# The Vosko–Perdew lower bound on the spin susceptibility of a metal

The spin susceptibility of a paramagnetic metal has a lower bound that is built from its zero-field Kohn–Sham orbitals. We derive it by expanding the spin-density functional to second order and minimising the result with a trial magnetisation shaped like the density of the states at the Fermi level.

## Premises and conventions

A fixed number of electrons occupies a volume $V$ at zero temperature, in a fixed periodic potential $v(\mathbf r)$. A uniform field $B$ couples to the spins with $g=2$. Orbital coupling and spin–orbit coupling are left out, and the magnetisation is collinear.

The label $\sigma=+1$ denotes electrons whose magnetic moment is parallel to $B$, and $\sigma=-1$ the others. The density is $n=n_++n_-$ and the spin density is $m=n_+-n_-$. The total moment is $M=\mu_B\int m\,d^3r$, and $\chi=dM/dB$ at $B=0$. The dimensionless SI susceptibility is then $\mu_0\chi/V$. For real functions we write $\langle a,b\rangle=\int a\,b\,d^3r$, and $1$ also stands for the constant function.

**P1. Functional.** The ground state minimises

$$E[n,m]=T_s[n,m]+\int v\,n\,d^3r+E_H[n]+\int u_{xc}(n,m)\,d^3r-\mu_BB\,\langle 1,m\rangle. \tag{1}$$

Here $T_s$ is the non-interacting kinetic energy, $E_H$ the Hartree energy, and $u_{xc}$ the exchange-correlation energy per volume in the local spin-density approximation.

**P2. Stable paramagnet.** At $B=0$ the minimum lies at $n=n_0(\mathbf r)$, $m=0$. The second variation of $E$ exists there and is positive definite.

**P3. Metal.** The zero-field Kohn–Sham potential $v_s$ has orthonormal spatial orbitals $\psi_i$ with energies $\varepsilon_i$. The volume is large enough for the levels to be treated as continuous. The density of states is continuous and non-zero at the Fermi energy $E_F$, which both spins share.

**P4. Kernels.** The non-interacting spin response $X$ of Step 2 is invertible, and the spin kernel is negative:

$$f(\mathbf r)=\left.\frac{\partial^2u_{xc}}{\partial m^2}\right|_{n=n_0(\mathbf r),\,m=0}<0 .$$

We define the density of states at $E_F$, **counting both spins and the whole volume**, and the normalised Fermi-level density:

$$N=2\sum_i\delta(E_F-\varepsilon_i),\qquad \gamma(\mathbf r)=\frac{2}{N}\sum_i\delta(E_F-\varepsilon_i)\,|\psi_i(\mathbf r)|^2 . \tag{2}$$

Since each orbital is normalised, $\langle1,\gamma\rangle=1$.

## Step 1. Charge and spin decouple

Expand (1) in $\delta n=n-n_0$ and $m$. At $B=0$, exchanging the two spin labels leaves the energy unchanged and sends $m\to-m$. The expansion therefore has no term linear in $m$ and no cross term between $\delta n$ and $m$. The term linear in $\delta n$ vanishes because $n_0$ is stationary at fixed electron number.

To second order, the energy is thus a quadratic form in $\delta n$ plus a separate part in $m$. The first is positive by P2 and does not contain $B$, so it is minimised by $\delta n=0$. To first order in $B$ we may hold $n=n_0$. The external and Hartree terms are then constants, and the exchange-correlation term changes by $\tfrac12\langle m,fm\rangle$.

## Step 2. The non-interacting spin response

To find the change of $T_s$, put non-interacting electrons in the potential $v_s-\sigma w(\mathbf r)$, with $w$ small. Let $\theta_i=\theta(E_F-\varepsilon_i)$ be the occupations and $w_{ij}=\int\psi_i^*w\,\psi_j\,d^3r$. First-order perturbation theory changes the one-particle density matrix of spin $\sigma$ by $\sigma L_{ij}w_{ij}$, where

$$L_{ij}=-\frac{\theta_i-\theta_j}{\varepsilon_i-\varepsilon_j}.$$

For $\varepsilon_i=\varepsilon_j$ the quotient is read as a derivative, $L_{ij}=\delta(E_F-\varepsilon_i)$, which describes the refilling of levels that cross the Fermi energy.

The two spin densities change by opposite amounts. Hence $n$ and $E_F$ are unchanged to first order, and

$$m(\mathbf r)=(Xw)(\mathbf r)=2\sum_{ij}L_{ij}\,w_{ij}\,\psi_i(\mathbf r)\,\psi_j^*(\mathbf r). \tag{3}$$

This defines the linear operator $X$. It is symmetric, because $\langle w',Xw\rangle=2\sum_{ij}L_{ij}w_{ij}w'_{ji}$ and $L_{ij}=L_{ji}$.

For constant $w$, orthonormality gives $w_{ij}=w\,\delta_{ij}$, so the terms with $i\ne j$ drop out of (3). Comparing what remains with (2) gives

$$X1=N\gamma,\qquad\text{that is,}\qquad X^{-1}\gamma=\frac1N . \tag{4}$$

So $\gamma$ is the shape of the spin density that a uniform field induces in the non-interacting system.

## Step 3. The second-order energy

The non-interacting ground state minimises $T_s+\langle v_s,n\rangle-\langle w,m\rangle$. The total spin is unconstrained, so the Euler equation for $m$ has no Lagrange multiplier and reads $\delta T_s/\delta m=w$. By (3), $w=X^{-1}m$ to first order. Integrating along the path $tm$ from $t=0$ to $t=1$ gives

$$\Delta T_s=\int_0^1dt\,\langle m,X^{-1}tm\rangle=\tfrac12\langle m,X^{-1}m\rangle .$$

Adding the exchange-correlation and Zeeman terms, we obtain the second-order energy

$$E_2[m]=\tfrac12\langle m,Am\rangle-\mu_BB\,\langle1,m\rangle,\qquad A=X^{-1}-|f| . \tag{5}$$

The kernel $|f|$ acts by multiplication. The operator $A$ is symmetric, and it is positive definite by P2.

## Step 4. A variational principle for the susceptibility

Setting the variation of (5) to zero gives $Am_*=\mu_BB\,1$. The moment of this solution is $\mu_B\langle1,m_*\rangle$, so

$$\chi=\mu_B^2\,\langle1,A^{-1}1\rangle .$$

Completing the square in (5) gives, for any $m$,

$$E_2[m]=-\tfrac12\chi B^2+\tfrac12\langle m-m_*,A(m-m_*)\rangle\ \ge\ -\tfrac12\chi B^2 . \tag{6}$$

Now take $m=c\,\phi$, with a fixed non-zero shape $\phi(\mathbf r)$ and a free amplitude $c$. Then

$$E_2=\tfrac12c^2\langle\phi,A\phi\rangle-c\,\mu_BB\,\langle1,\phi\rangle .$$

This parabola has its minimum at $c=\mu_BB\langle1,\phi\rangle/\langle\phi,A\phi\rangle$, where its value is $-\tfrac12\mu_B^2B^2\langle1,\phi\rangle^2/\langle\phi,A\phi\rangle$. We insert that value in (6) and divide by $-\tfrac12B^2$, which reverses the inequality:

$$\chi\ \ge\ \mu_B^2\,\frac{\langle1,\phi\rangle^2}{\langle\phi,A\phi\rangle}. \tag{7}$$

An upper bound on the energy has become a lower bound on the susceptibility.

## Step 5. The Fermi-level trial function

Choose $\phi=\gamma$, for which (4) supplies the action of $X^{-1}$. The kinetic part of the denominator of (7) is $\langle\gamma,X^{-1}\gamma\rangle=\langle\gamma,1\rangle/N=1/N$. Therefore

$$\langle\gamma,A\gamma\rangle=\frac1N-I,\qquad I=\int\gamma(\mathbf r)^2\,|f(\mathbf r)|\,d^3r . \tag{8}$$

By P2 this is positive, so $IN<1$. The numerator of (7) is $\langle1,\gamma\rangle^2=1$, and we arrive at the **Vosko–Perdew bound**:

$$\boxed{\ \chi\ \ge\ \chi_{VP}=\frac{\mu_B^2N}{1-IN}\ } \tag{9}$$

It holds under P1–P4, with $\chi$ the susceptibility of the functional (1).

Equation (8) itself does not use the stability premise. If a paramagnetic stationary state has $IN>1$, a small spin density proportional to $\gamma$ lowers its energy at $B=0$. The Stoner condition $IN>1$ is thus sufficient for an instability towards a magnetised state.

## Step 6. When the bound is an equality

Write $S=1/(1-IN)$. The best trial density of Step 5 is $m_t=\mu_BB\,NS\,\gamma$. Equation (4) gives $A\gamma=1/N-|f|\gamma$, and with $1-S=-INS$ we find

$$A(m_*-m_t)=\mu_BB\,\big(1-S+NS|f|\gamma\big)=\mu_BB\,NS\,\rho,\qquad \rho(\mathbf r)=|f|\gamma-I .$$

Substituting this in (6), with $E_2[m_t]=-\tfrac12\chi_{VP}B^2$, gives

$$\chi-\chi_{VP}=\mu_B^2\,(NS)^2\,\langle\rho,A^{-1}\rho\rangle . \tag{10}$$

Since $A^{-1}$ is positive definite, equality holds if and only if $\rho=0$. Because $I$ is the average of $|f|\gamma$ with weight $\gamma$, this is the condition that $|f|\gamma$ be constant in space.

## Step 7. The uniform limit

Let $\bar n$ be the mean density and $k_F=(3\pi^2\bar n)^{1/3}$. Free electrons of mass $m_e$ at this density have

$$N_0=\frac{Vm_ek_F}{\pi^2\hbar^2},\qquad \chi_P=\mu_B^2N_0 .$$

Define $b=N/N_0$. For a parabolic band of mass $m_b$ the density fixes the same $k_F$, so $b=m_b/m_e$.

If $\gamma=1/V$ and $n_0=\bar n$ are both uniform, (8) gives $I=|f(\bar n)|/V$. Then $\rho=0$, and (9) becomes the equality

$$\frac{\chi}{\chi_P}=\frac{b}{1-b\lambda},\qquad \lambda=\frac{N_0}{V}\,|f(\bar n)| . \tag{11}$$

For $b=1$ this is the jellium enhancement $1/(1-\lambda)$. The band mass enters both the numerator and the denominator.

The exchange part of $\lambda$ follows from the Dirac exchange energy of the uniform gas. With $e_0^2=e^2/4\pi\epsilon_0=\hbar^2/(m_ea_0)$, where $a_0$ is the Bohr radius, with $\zeta=m/n$, and with $k_F$ evaluated at the density $n$,

$$u_x=-\frac{3e_0^2k_Fn}{8\pi}\Big[(1+\zeta)^{4/3}+(1-\zeta)^{4/3}\Big].$$

The second derivative of the bracket with respect to $m$ is $8/(9n^2)$ at $m=0$. Using $n=k_F^3/3\pi^2$, we obtain

$$f_x=-\frac{\pi e_0^2}{k_F^2}\propto n^{-2/3},\qquad \lambda_x=\frac{N_0}{V}|f_x(\bar n)|=\frac{1}{\pi k_Fa_0}. \tag{12}$$

## Numerical illustration: a sodium-like model metal

Take a model metal with one conduction electron per cell, and replace the cell by a sphere of equal volume $\Omega$ and radius $r_sa_0$. All its parameters are assumed, so the results belong to the model and are not measured properties of sodium.

- The assumed density parameter is $r_s$ = 4.
- The band is parabolic, with an assumed mass ratio $b$ = 1.02.
- Correlation is modelled by $f=\kappa f_x$, with an assumed constant $\kappa$ = 0.55.
- The density and the Fermi-level density are assumed to share one profile: $n_0=\bar n\,p$ and $\gamma=p/V$.
- Within a cell, $p\propto1-d\exp(-r^2/r_c^2)$, normalised to a cell average of one. The assumed depth is $d$ = 0.8 and the assumed core radius is $r_c$ = 2 $a_0$.

By (12), $|f|=|f(\bar n)|\,p^{-2/3}$. Equations (8) and (9) then give

$$IN=b\lambda J,\qquad J=\frac1\Omega\int_{\text{cell}}p^{4/3}\,d^3r,\qquad \frac{\chi_{VP}}{\chi_P}=\frac{b}{1-b\lambda J},$$

with $\lambda=\kappa\lambda_x$. Since $p^{4/3}$ is convex in $p$, Jensen's inequality gives $J\ge1$.

The assumed density gives $k_F$ = 9.07 nm⁻¹, $\lambda_x$ = 0.663 and $\lambda$ = 0.365. Numerical integration over the cell gives $J$ = 1.0069. Per cell, the density of states is $N\Omega/V$ = 0.489 eV⁻¹ and the Stoner parameter is $IV/\Omega$ = 0.767 eV.

| Case | $IN$ | $\chi_{VP}/\chi_P$ |
|---|---|---|
| Jellium ($b=1$, $J=1$) | 0.365 | 1.575 |
| Band mass, uniform profile ($J=1$) | 0.372 | 1.625 |
| Band mass and non-uniform profile | 0.375 | 1.631 |

In this model the band mass raises $\chi_{VP}$ more than the profile does. The first two rows are equalities by (11). In the third, $|f|\gamma\propto p^{1/3}$ varies across the cell, so (10) makes the inequality strict.

The bound grows faster than in proportion to the band mass, as the plot of $\chi_{VP}/\chi_P$ against $b$ shows at fixed $\lambda$ = 0.365 and $J$ = 1.0069. Because $b$ also enters the denominator, a heavy band lifts the bound well above both the non-interacting value $b$ and the jellium enhancement multiplied by $b$. The bound diverges at $b=1/(\lambda J)$ = 2.72, beyond the plotted range, where $IN$ reaches the Stoner value of one.

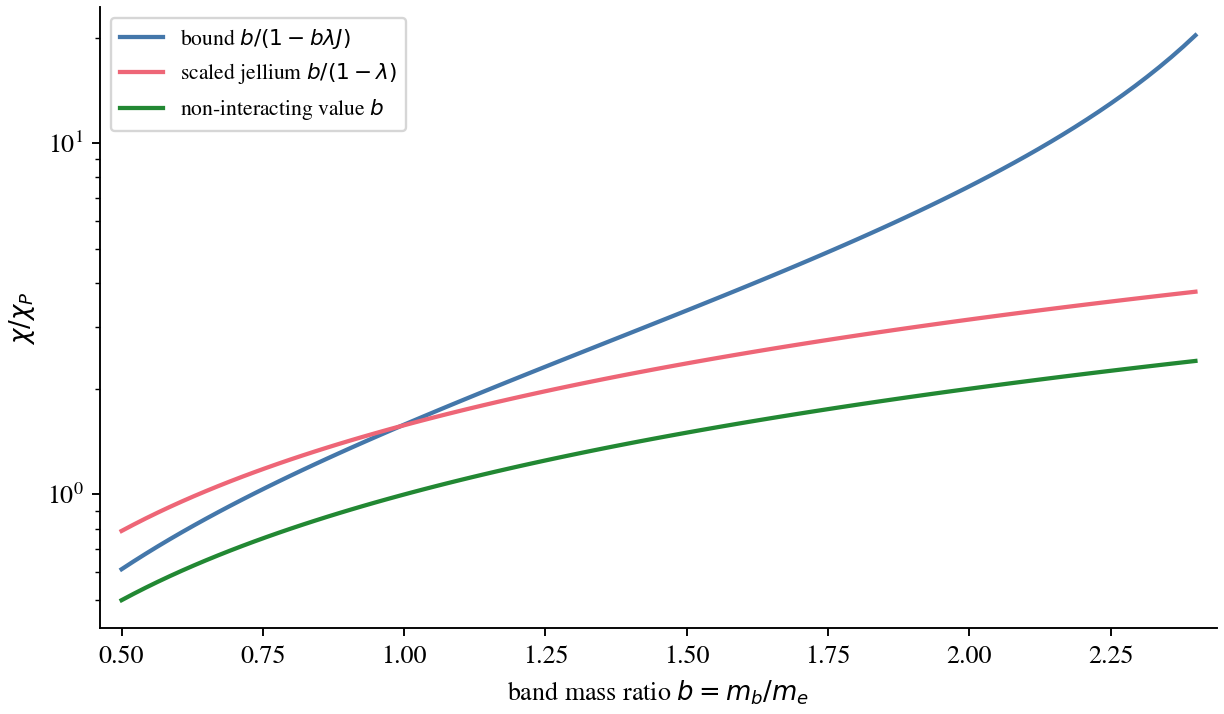

The free-electron value is $\mu_0\chi_P/V$ = 8.13 × 10⁻⁶. Provided its paramagnetic state is stable (P2), the model metal therefore has an SI spin susceptibility $\mu_0\chi/V$ above 1.33 × 10⁻⁵, which is 1.63 times the free-electron value.